# CCSD(F12) by truncation in the geminal amplitudes: one electron pair

**Problem.** (a) Derive the CCSD(F12) equations from the CCSD-F12 Lagrangian. (b) Work them out for a three-state model of one electron pair of H₂O. (c) Solve the model with and without truncation. (d) Find the truncation error and its order. (e) Evaluate the correlation energies.

**Conventions.** Orbitals are real and energies are in hartree. The Hamiltonian is $H=F+\Phi$, where $F$ is the Fock operator of the closed-shell reference $|0\rangle$ and $\Phi$ is the fluctuation potential. We assume that $F$ has no elements between occupied and unoccupied orbitals. Unoccupied orbitals are called virtual inside the orbital basis and complementary outside it.

The cluster operator is $T=T_1+T_2+T_{2'}$. Here $T_1$ and $T_2$ excite into virtual orbitals, and $T_{2'}$ excites occupied pairs into geminals $Q_{12}f_{12}|ij\rangle$. The function $f_{12}$ is the correlation factor, and $Q_{12}$ removes every component with an occupied orbital or with two virtual orbitals. Each geminal excitation therefore puts at least one electron into a complementary orbital. All amplitudes are optimised, and $\tilde\Phi=e^{-T_1}\Phi e^{T_1}$.

## (a) General equations

The Lagrangian is

$$L=E+\sum_\mu \bar t_\mu\Omega_\mu,\qquad \Omega_\mu=\langle\mu|e^{-T}He^{T}|0\rangle ,$$

with correlation energy $E=\langle0|e^{-T}He^T|0\rangle-\langle0|H|0\rangle$ and multipliers $\bar t_\mu$. The index $\mu$ runs over singles $\mu_1$, doubles $\mu_2$ and geminal excitations $\mu_{2'}$.

The commutator $[F,T_1]$ is a single excitation, so it commutes with $T$ and has no projection on pair excitations. The operator $\tilde\Phi$ lowers the excitation rank by at most two. For $\nu=\mu_2$ or $\mu_{2'}$ it follows that

$$\Omega_\nu=\langle\nu|\tilde\Phi+[F+\tilde\Phi,T_2+T_{2'}]+\tfrac12[[\tilde\Phi,T_2+T_{2'}],T_2+T_{2'}]|0\rangle .$$

Give each geminal amplitude and each geminal multiplier degree one. Discard all terms of $L$ of degree two or higher, except the Fock term $\sum\bar t_{\mu_{2'}}\langle\mu_{2'}|[F,T_{2'}]|0\rangle$.

- By rank counting, $E$ and $\Omega_{\mu_1}$ are at most linear in $T_{2'}$ and stay unchanged.
- The doubles residual loses $\tfrac12[[\tilde\Phi,T_{2'}],T_{2'}]$.
- The geminal residual already carries a geminal multiplier, so it loses every term containing both $\tilde\Phi$ and $T_{2'}$.

The term $\langle\mu_{2'}|[[\tilde\Phi,T_2],T_2]|0\rangle$ vanishes by itself. To reach rank two, $\tilde\Phi$ must lower the rank by two and then fills no unoccupied orbital. The remaining excited electrons come from $T_2$ and are in virtual orbitals, whereas $\mu_{2'}$ needs a complementary one.

The CCSD(F12) residuals are therefore

$$\Omega_{\mu_2}=\Omega_{\mu_2}^{\rm CCSD}+\langle\mu_2|[F+\tilde\Phi,T_{2'}]+[[\tilde\Phi,T_2],T_{2'}]|0\rangle ,\tag{1}$$

$$\Omega_{\mu_{2'}}=\langle\mu_{2'}|\tilde\Phi+[F,T_2+T_{2'}]+[\tilde\Phi,T_2]|0\rangle .\tag{2}$$

No remaining term joins $\tilde\Phi$ to two geminals. This removes the ladder intermediate $P$, in which the two geminal electrons interact with each other, and the intermediate $Z$, in which a geminal electron interacts with an occupied orbital.

Count $\Phi$ as first order, and let the commutator with $F$ be invertible on the excitation space. Then $T_2$, $T_{2'}$ and their multipliers start at first order, and the retained Fock term is of second order. The discarded term $\sum\bar t_{\mu_{2'}}\langle\mu_{2'}|[\tilde\Phi,T_{2'}]|0\rangle$ is of third order, and the discarded double commutators are of fourth. Since $L$ is stationary, the energy changes first in **third order**.

## (b) The model

Take two electrons in a singlet and three orthonormal orbitals: $i$ occupied, $a$ virtual and $x$ complementary. In the point group $C_{2v}$, let $i$ transform as $A_1$, and $a$ and $x$ as $B_1$. The single excitation $i\to a$ is then not totally symmetric, so $T_1=0$ solves the singles equation and $\tilde\Phi=\Phi$.

One reference, one double and one geminal require three states. Their spatial parts are taken as

$$|0\rangle=|ii\rangle,\qquad |D\rangle=|aa\rangle,\qquad |G\rangle=\frac{|ax\rangle+|xa\rangle}{\sqrt2},$$

with $T_2=t|D\rangle\langle0|$ and $T_{2'}=u|G\rangle\langle0|$. After subtraction of the reference expectation values, the operators in this basis are

$$F=\begin{pmatrix}0&0&0\\0&\Delta&C\\0&C&B\end{pmatrix},\qquad \Phi=\begin{pmatrix}0&K&V\\K&U&W\\V&W&U'\end{pmatrix}.$$

Here $\Delta=2(F_{aa}-F_{ii})$, $B=F_{aa}+F_{xx}-2F_{ii}$ and $C=\sqrt2F_{ax}$. We assume $B>0$ and $\Delta B>C^2$.

Before the subtraction, $\Phi=r_{12}^{-1}-v(1)-v(2)$, with $v$ the Hartree–Fock potential. Its reference value is $-J$, where $J=\langle0|r_{12}^{-1}|0\rangle$. Hence

$$U'=P-Z+J,\qquad P=\langle G|r_{12}^{-1}|G\rangle,\qquad Z=\langle G|v(1)+v(2)|G\rangle .$$

Matrix multiplication gives the following contributions to the residuals.

| Operator acting on the reference | Projection on $D$ | Projection on $G$ |
|---|---|---|
| $\Phi$ | $K$ | $V$ |
| $[F,T_2]$ | $\Delta t$ | $Ct$ |
| $[F,T_{2'}]$ | $Cu$ | $Bu$ |
| $[\Phi,T_2]$ | $Ut$ | $Wt$ |
| $[\Phi,T_{2'}]$ | $Wu$ | $U'u$, discarded |
| $\tfrac12[[\Phi,T_2],T_2]$ | $-Kt^2$ | $0$ |
| $[[\Phi,T_2],T_{2'}]$ | $-Vtu$ | $-Ktu$, discarded |
| $\tfrac12[[\Phi,T_{2'}],T_{2'}]$ | $0$ | $-Vu^2$, discarded |

With $A=\Delta+U$ and $M=C+W$, the untruncated Lagrangian is $L=E+\bar t\,\Omega_D+\bar u\,\Omega_G$, where

$$E=Kt+Vu,\qquad \Omega_D=K+(A-E)t+Mu,\qquad \Omega_G=V+Mt+(B+U'-E)u .\tag{3}$$

The truncation removes $\bar u\,u\,(U'-E)$ from $L$. It leaves $\Omega_D$ unchanged and gives

$$\Omega_G=V+Mt+Bu .\tag{4}$$

The retained entries of the two columns are Eqs. (1) and (2), term by term. The zero in the $G$ column is the vanishing double commutator of part (a). Both $P$ and $Z$ leave together with $U'$.

## (c) Closed solutions

**CCSD(F12).** Setting Eq. (4) to zero gives $u=-(V+Mt)/B$. Define

$$e=-\frac{V^2}{B},\qquad k=K-\frac{VM}{B},\qquad d=A-\frac{M^2}{B}.$$

Then $E=e+kt$, and $\Omega_D=0$ becomes $k+(d-E)t=0$. Eliminating $t$ gives $(E-e)(E-d)=k^2$. The root that vanishes with $\Phi$ is

$$E=\frac{d+e}{2}-\sqrt{\frac{(d-e)^2}{4}+k^2},\qquad t=-\frac{k}{d-E}.\tag{5}$$

**CCSD-F12.** Mark the untruncated solution with a star. With vanishing residuals, Eqs. (3) are the three rows of $\mathbf H\mathbf c_*=E_*\mathbf c_*$, where $\mathbf H$ is the sum of the two matrices above and $\mathbf c_*=(1,t_*,u_*)^{\rm T}$. The trigonometric solution of the characteristic cubic gives the lowest root,

$$E_*=m+2\rho\cos\left[\frac13\arccos\frac{\det(\mathbf H-m\mathbf 1)}{2\rho^3}+\frac{2\pi}{3}\right],$$

with $m=\tfrac13\operatorname{tr}\mathbf H$ and $\rho^2=\tfrac16\operatorname{tr}(\mathbf H-m\mathbf 1)^2$. The amplitudes follow from the formulas for $t$ and $u$ with $E$ replaced by $E_*$ and $B$ by $B+U'-E_*$.

**CCSD.** Without the geminal, $E_{\rm CCSD}=A/2-\sqrt{A^2/4+K^2}$ and $t=E_{\rm CCSD}/K$.

## (d) Truncation error

The truncated solution $\mathbf c=(1,t,u)^{\rm T}$ satisfies

$$\mathbf H\mathbf c=E\,\mathbf c+(U'-E)\,u\,(0,0,1)^{\rm T}.$$

Multiply from the left by $\mathbf c_*^{\rm T}$ and use the symmetry of $\mathbf H$:

$$E_*-E=\frac{(U'-E)\,u\,u_*}{1+t\,t_*+u\,u_*}.\tag{6}$$

Now replace $\Phi$ by $\lambda\Phi$, which multiplies $K$, $V$, $U$, $W$ and $U'$ by $\lambda$. Both theories have the same first-order amplitudes,

$$t^{(1)}=-\frac{BK-CV}{\Delta B-C^2},\qquad u^{(1)}=-\frac{\Delta V-CK}{\Delta B-C^2},$$

and hence the same second-order energy $Kt^{(1)}+Vu^{(1)}$. Equation (6) becomes

$$E_*-E=\lambda^3\,U'\,\big(u^{(1)}\big)^2+O(\lambda^4).\tag{7}$$

Stationarity of $L$ in $t$ and $u$ gives $\bar t^{(1)}=t^{(1)}$ and $\bar u^{(1)}=u^{(1)}$. Equation (7) is thus the discarded term $\bar u\,U'u$ evaluated with first-order quantities, as part (a) requires.

## (e) Numbers

All of the following parameters are assumed, so the results belong to the model pair and are not data for water:

- Fock elements: $\Delta$ = 3, $B$ = 6, $C$ = 0.3.
- Interaction elements: $K$ = 0.2, $V$ = 0.15, $U$ = −0.6, $W$ = −0.1.
- Parts of $U'$: $P$ = 1, $Z$ = 2.4, $J$ = 0.8, giving $U'$ = -0.6.

Then $e$ = -0.00375, $k$ = 0.19500 and $d$ = 2.39333.

| Method | $t$ | $u$ | Correlation energy |
|---|---|---|---|
| CCSD | -0.08276 | none | -0.016553 |
| CCSD(F12) | -0.08082 | -0.02231 | -0.019509 |
| CCSD-F12 | -0.08061 | -0.02470 | -0.019827 |

CCSD(F12) recovers 90.3 % of the energy lowering that the geminal produces in CCSD-F12. Equation (6) gives $E_*-E$ = -0.000318 hartree. The scaled error approaches the coefficient in Eq. (7):

| $\lambda$ | $(E_*-E)/\lambda^3$ |
|---|---|
| 1 | -0.0003176 |
| 0.1 | -0.0002877 |
| 0.01 | -0.0002848 |
| limit $\lambda\to0$ | -0.0002845 |

Finally, take $\lambda=1$ and raise $P$ to an assumed 2. Equation (5) does not contain $P$, so $E$ stays at -0.019509 hartree, while $E_*$ rises to -0.019316 hartree. The truncated energy lies above the untruncated one for the first value of $P$ and below it for the second, so it is neither an upper nor a lower bound to the CCSD-F12 energy.

The ladder intermediate $P$ is varied in the figure, which shows the three correlation energies at $\lambda=1$ with all other parameters held at their assumed values. Only $E_*$ depends on $P$, and over the range shown the truncation error stays smaller than the lowering from CCSD that the geminal produces. The error changes sign where the factor $U'-E$ in Eq. (6) vanishes, at $P=Z-J+E$ = 1.58 hartree.

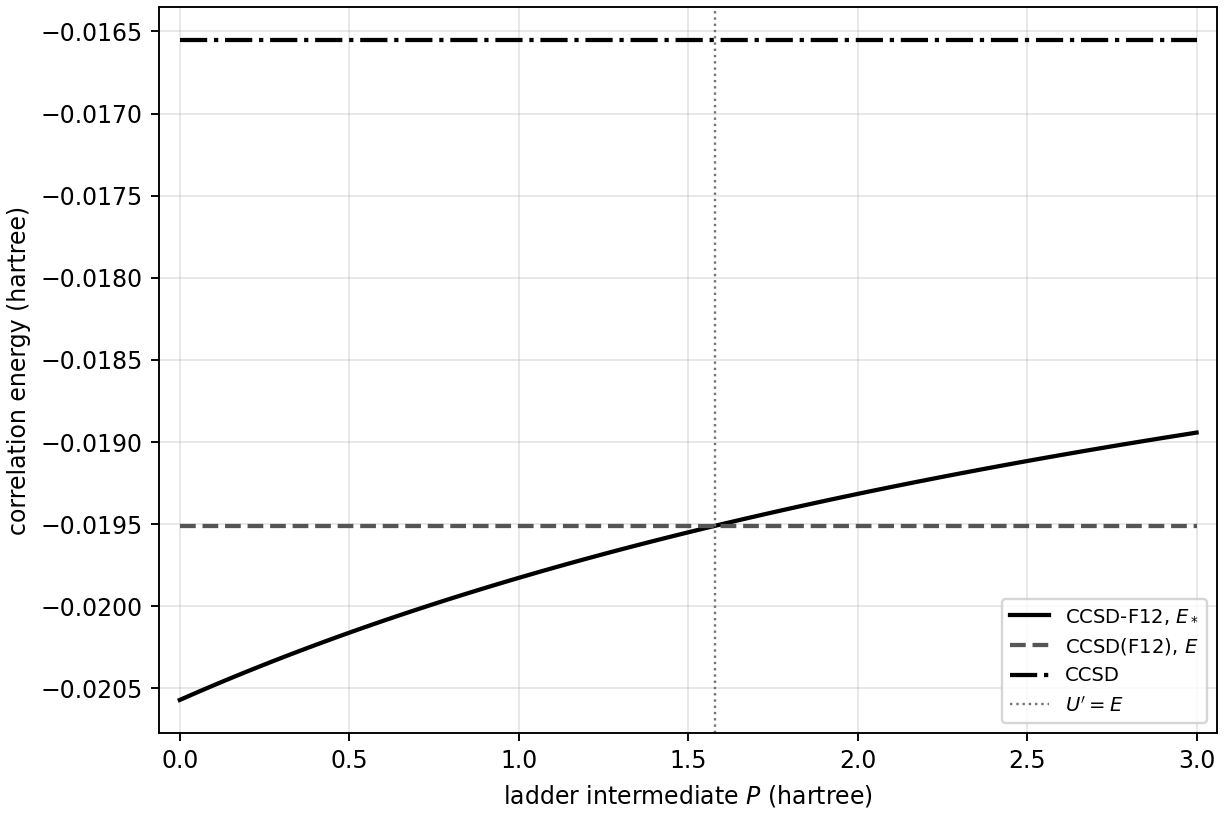

